Three insulators, each with its gap $E_g$ in the middle of a spectrum of width $W$. I replace the sharp step between filled and empty levels by a smooth one, its width a fixed fraction of the gap, and expand it in Chebyshev polynomials of the Hamiltonian.

Compare the leftmost markers. In (a) they go down like a staircase from blue to green; in (b) they sit level. Smaller coefficients, same error?

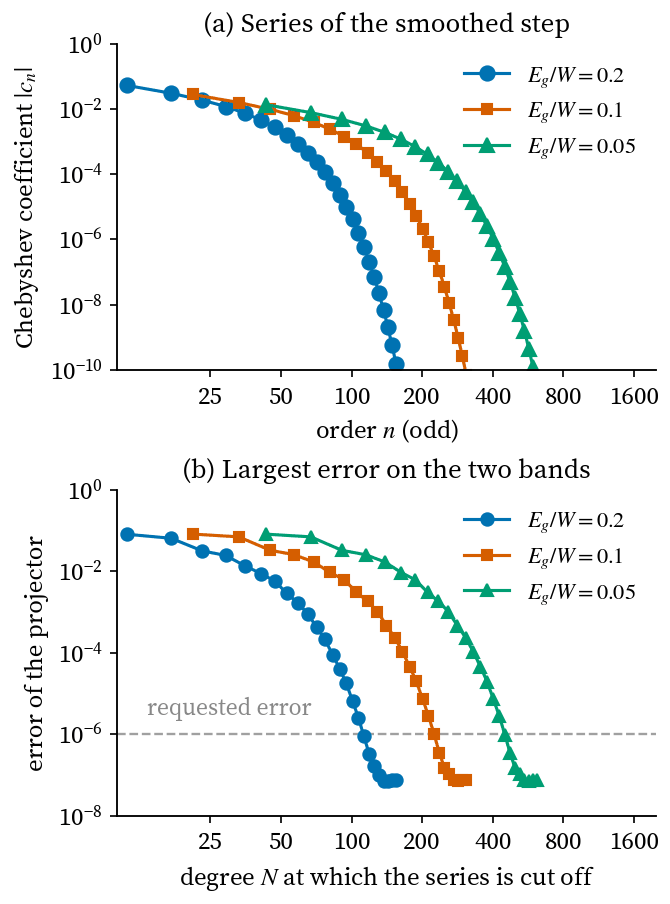

The coefficients follow $|c_n|\approx\frac{2}{\pi n}e^{-n^2/4k^2}$, with sharpness $k\propto W/E_g$. The leftmost markers share nearly the same $nE_g/W$, so their exponentials agree and only $1/n$ differs. From blue to green, $n$ grows fourfold: each omitted term is a quarter as large, but the tail holds four times as many. $\frac14\times4=1$. The staircase cancels in the sum.

So the error should depend on $N$ only through $NE_g/W$. Test at the dashed line: blue crosses near $N=110$, and $110\times0.2=22$. Orange should then cross near $22/0.1=220$. It does, within my reading.

Next case: $E_g=0.3$ eV, $W=12$ eV, same requested error. The ratio is $0.025$, half of green's. Read where green crosses the dashed line and double it: that's the degree to budget for.